\paragraph{General statement.}
I want the Markov process in which an atypical mean velocity of a colloid becomes the typical one. I first construct it for any irreducible jump process with finitely many states and time-independent rates. A channel $e:x\to y$ has rate $k_e>0$ and carries an increment $g_e$; two states may be joined by several channels. The escape rate $\kappa_x$ is the sum of $k_e$ over the channels leaving $x$, and $A_t$ is the sum of the increments collected up to time $t$, divided by $t$. The average of $e^{stA_t}$, as a function of the starting state, evolves with the backward tilted generator
\begin{equation}
(L_s\phi)_x=\sum_{e:x\to y}k_e\,e^{sg_e}\phi_y-\kappa_x\phi_x ,
\end{equation}
where $s$ is real and the sum runs over the channels leaving $x$. By the Perron--Frobenius theorem its eigenvalue of largest real part, $\lambda(s)$, is real and simple, with positive left and right eigenvectors $l$ and $r$. I normalise them by $\sum_x l_xr_x=1$. Then $\lambda(s)=\lim_{t\to\infty}t^{-1}\ln\langle e^{stA_t}\rangle$ is finite and differentiable, and the G\"artner--Ellis theorem gives the rate function of $A_t$,
\begin{equation}\label{eq:legendre}
I(a)=sa-\lambda(s),\qquad a=\lambda'(s).
\end{equation}

I define the driven process by the generalised Doob transform
\begin{equation}\label{eq:doob}
\tilde k_e=k_e\,e^{sg_e}\,\frac{r_y}{r_x}.
\end{equation}
The equation $L_sr=\lambda r$ says that its escape rates are $\tilde\kappa_x=\kappa_x+\lambda$. With $\hat r=\mathrm{diag}(r)$, the matrix $\tilde L=\hat r^{-1}L_s\hat r-\lambda$ therefore has zero row sums and is the conservative generator of these rates. Since $lL_s=\lambda l$, its stationary law is $p_x=l_xr_x$. First-order perturbation theory gives
\begin{equation}
\lambda'(s)=l\,(\partial_sL_s)\,r=\sum_e p_x\tilde k_eg_e ,
\end{equation}
so $a$ is the stationary mean of $A_t$ in the driven process. Tilting $\tilde L$ by $\sigma$ gives the Perron eigenvalue $\lambda(s+\sigma)-\lambda(s)$. This is differentiable at $\sigma=0$, so $A_t$ converges to $a$ in probability: the rare value has become typical.

Next I compare the path measures $\tilde P$ and $P$ of the two processes, with a common initial law. Each jump contributes $\tilde k_e/k_e$ to their ratio and each waiting interval $\tau$ contributes $e^{-\lambda\tau}$. The factors of $r$ telescope:
\begin{equation}\label{eq:path}
\ln\frac{d\tilde P}{dP}=stA_t-\lambda t+\ln\frac{r_{x_t}}{r_{x_0}} .
\end{equation}
The right side is fixed by $A_t$ and the two end states, so both processes have the same paths when conditioned on these three quantities.

For positive rates $q_e$ on the same channels, with stationary law $\pi$, the relative-entropy rate to the original process is
\begin{equation}\label{eq:K}
K(q\|k)=\sum_e\pi_x\Big[q_e\ln\frac{q_e}{k_e}-q_e+k_e\Big].
\end{equation}
If the stationary mean of $A_t$ under $q$ is $a$, averaging \eqref{eq:path} over that process removes the end-state term and leaves
\begin{equation}\label{eq:split}
K(q\|k)=K(q\|\tilde k)+I(a).
\end{equation}
Each bracket in \eqref{eq:K} is positive unless its two rates coincide. Hence $K(\tilde k\|k)=I(a)$, and any other rates with mean $a$ cost more.

\paragraph{Two wells per period.}
With one well per period, $r$ has a single component and drops out of \eqref{eq:doob}. The smallest periodic model in which $r$ acts thus has two wells. I place them alternately at spacing $b$, so the optical potential has period $2b$, with well 2 higher than well 1 by $\epsilon>0$. A constant force $F>0$ pushes the colloid to the right, and $\beta=1/k_BT$. I assume Markovian hops to the neighbouring well on the right ($+$) or left ($-$), with rates
\begin{equation}\label{eq:rates}
k_{1\pm}=u\,e^{\pm f},\qquad k_{2\pm}=w\,e^{\pm f},
\end{equation}
where $u=\nu e^{-\beta\epsilon/2}$, $w=\nu e^{\beta\epsilon/2}$, $f=\beta Fb/2$, and $\nu$ sets the time scale. They obey local detailed balance, $k_{1+}/k_{2-}=e^{\beta(Fb-\epsilon)}$. Folding the lattice onto one period leaves two states and four channels. With $g_\pm=\pm b$, $A_t$ is the time-averaged velocity.

Writing $h=f+sb$, I get
\begin{equation}
L_s=2\begin{pmatrix}-u\cosh f&u\cosh h\\ w\cosh h&-w\cosh f\end{pmatrix}.
\end{equation}
With $\Delta=(w-u)\cosh f$ and $R=\sqrt{\Delta^2+4\nu^2\cosh^2h}$, the larger eigenvalue is
\begin{equation}\label{eq:lambda}
\lambda=R-(u+w)\cosh f .
\end{equation}
The eigenvectors are $r=(1,\rho)$ and $l=p_1(1,u\rho/w)$, where
\begin{equation}
\rho=\frac{R-\Delta}{2u\cosh h}=\frac{2w\cosh h}{R+\Delta},\qquad
p_1=\frac{R+\Delta}{2R},\qquad p_2=l_2r_2=\frac{R-\Delta}{2R}.
\end{equation}
The driven rates follow from \eqref{eq:doob}:
\begin{equation}\label{eq:driven}
\tilde k_{1\pm}=u\rho\,e^{\pm h},\qquad \tilde k_{2\pm}=\frac{w}{\rho}\,e^{\pm h}.
\end{equation}

\paragraph{Comparison with the general statement.}
I now check each claim directly on \eqref{eq:driven}. The escape rates are $\tilde\kappa_1=R-\Delta$ and $\tilde\kappa_2=R+\Delta$. They exceed $2u\cosh f$ and $2w\cosh f$ by the same amount $\lambda$, as conservation requires. The probability fluxes out of the two wells are equal,
\begin{equation}
p_1\tilde\kappa_1=p_2\tilde\kappa_2=\frac{2\nu^2\cosh^2h}{R}\equiv J ,
\end{equation}
so $p_x=l_xr_x$ is stationary. A hop from either well has mean displacement $b\tanh h$, which gives the velocity
\begin{equation}\label{eq:vel}
a=2Jb\tanh h=\frac{4\nu^2b\sinh h\cosh h}{R}.
\end{equation}
This is the derivative of \eqref{eq:lambda} with respect to $s$. At $s=0$ it reduces to the typical velocity of the original process, $a_0=4\nu^2b\sinh f/(u+w)$.

In \eqref{eq:K} the logarithm is $\pm sb+\ln\rho$ for hops out of well 1 and $\pm sb-\ln\rho$ for hops out of well 2. Collecting terms,
\begin{equation}
K(\tilde k\|k)=sa+(J-J)\ln\rho-\sum_xp_x(\tilde\kappa_x-\kappa_x)=sa-\lambda ,
\end{equation}
which is $I(a)$ of \eqref{eq:legendre}.

To prescribe the velocity, I put $j=a/b$ and square \eqref{eq:vel}. For $z=\cosh^2h$ this gives $j^2(\Delta^2+4\nu^2z)=16\nu^4z(z-1)$, whose root with $z\ge1$ is
\begin{equation}\label{eq:z}
z=\frac{4\nu^2+j^2+\sqrt{(4\nu^2+j^2)^2+4j^2\Delta^2}}{8\nu^2}.
\end{equation}
With $h=\mathrm{sgn}(a)\,\mathrm{arcosh}\sqrt z$, the rate function for any real $a$ is then
\begin{equation}\label{eq:I}
I(a)=(h-f)\,j+(u+w)\cosh f-\sqrt{\Delta^2+4\nu^2z}.
\end{equation}

\paragraph{The potential that does the driving.}
The rates \eqref{eq:driven} have the form \eqref{eq:rates} with the same $\nu$ and with
\begin{equation}\label{eq:eff}
\tilde F=F+\frac{2s}{\beta},\qquad
\tilde\epsilon=\epsilon-\frac{2}{\beta}\ln\rho=\frac1\beta\ln\frac{R+\Delta}{R-\Delta}.
\end{equation}
The tilt changes the force, and the eigenvector changes the well depths. By \eqref{eq:z}, $R$ grows without bound as $|a|$ grows. The offset $\tilde\epsilon$ is therefore largest at $a=0$, equals $\epsilon$ at $|a|=a_0$, and tends to zero as $|a|\to\infty$. At $a=-a_0$ I find $h=-f$, $\rho=1$ and $\lambda=0$. There the driven process is the original one with the force reversed, and $I(-a_0)=\beta Fa_0$.

As a competitor in \eqref{eq:split}, I keep the potential and reach $a$ by replacing $f$ with $f'$, where $\sinh f'=(a/a_0)\sinh f$. The occupations stay at $(w,u)/(u+w)$, and \eqref{eq:K} gives the cost
\begin{equation}\label{eq:KF}
K_F=\frac{4\nu^2}{u+w}\big[(f'-f)\sinh f'-\cosh f'+\cosh f\big].
\end{equation}

\paragraph{Numbers.}
I take the assumed model parameters $b=500$ nm, $\nu=1.0\ \mathrm{s^{-1}}$, $\beta\epsilon=2.0$ and $\beta Fb=1.0$. They give $u=0.368\ \mathrm{s^{-1}}$, $w=2.72\ \mathrm{s^{-1}}$ and $a_0=338$ nm/s. In the table, $I$ comes from \eqref{eq:I}, $K(\tilde k\|k)$ from the four-channel sum \eqref{eq:K}, and $K_F$ from \eqref{eq:KF}, all three in $\mathrm{s^{-1}}$.

\begin{center}
\begin{tabular}{rrrrrrrrr}
\hline
$a/a_0$ & $sb$ & $\rho$ & $p_2$ & $\beta\tilde Fb$ & $\beta\tilde\epsilon$ & $I$ & $K(\tilde k\|k)$ & $K_F$\\
\hline
$-1$ & $-1.000$ & $1.000$ & $0.119$ & $-1.000$ & $2.000$ & $0.6754$ & $0.6754$ & $0.6754$\\
$0$ & $-0.500$ & $0.911$ & $0.101$ & $0$ & $2.187$ & $0.1597$ & $0.1597$ & $0.1654$\\
$1$ & $0$ & $1$ & $0.119$ & $1.000$ & $2.000$ & $0$ & $0$ & $0$\\
$4$ & $0.770$ & $1.427$ & $0.216$ & $2.541$ & $1.288$ & $0.8930$ & $0.8930$ & $1.1147$\\
\hline
\end{tabular}
\end{center}

The columns $I$ and $K(\tilde k\|k)$ agree. To hold the model colloid at zero mean velocity, the driven process cancels the force and raises the offset to $2.19\,k_BT$. To reach $4a_0$, it lowers the offset to $1.29\,k_BT$ and applies $\beta\tilde Fb=2.54$. The competitor needs the larger force $2f'=2.96$ in the same units, and its cost is $1.25$ times $I$. By \eqref{eq:split}, the excess of $0.222\ \mathrm{s^{-1}}$ is its relative-entropy rate to the driven process.

Changing the force alone never costs less than the driven process, as the plot of $K_F$ and $I$ against $a/a_0$ shows for $\nu=1.0\ \mathrm{s^{-1}}$, $\beta\epsilon=2.0$ and $\beta Fb=1.0$. The curves touch at $a=\pm a_0$, where the driven process also keeps the original potential, and stay close in between, with a gap of $0.0057\ \mathrm{s^{-1}}$ at $a=0$. For $|a|>a_0$ they separate, as the driven process lowers the offset between the wells while the competitor keeps it fixed.

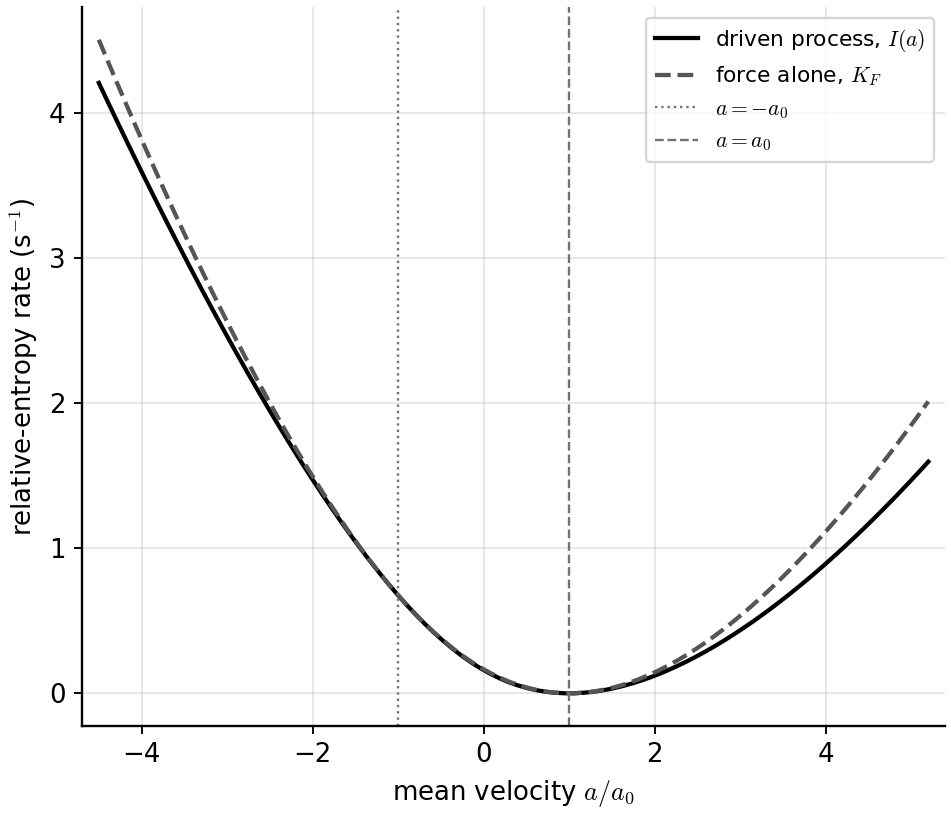

\paragraph{The same transform for a diffusion.}
Finally I take $dX=v(X)\,dt+\sqrt{2D}\,dW$, with $W$ a standard Wiener process, constant $D$, and $v=\beta D(F-U')$ for a smooth periodic potential $U$. For $A_t=(X_t-X_0)/t$ the tilted generator on periodic functions is $L_s=v(\partial_x+s)+D(\partial_x+s)^2$. With $r$ its positive periodic eigenfunction and $\lambda$ the eigenvalue, the product rule gives
\begin{equation}
r^{-1}L_s(r\phi)-\lambda\phi=\big[v+2D(s+\partial_x\ln r)\big]\phi'+D\phi'' .
\end{equation}
The driven diffusion keeps $D$ and has the drift $v+2D(s+\partial_x\ln r)$. This is the drift of the force $F+2s/\beta$ in the potential $U-(2/\beta)\ln r$, the same two replacements that \eqref{eq:eff} makes in the two-well model.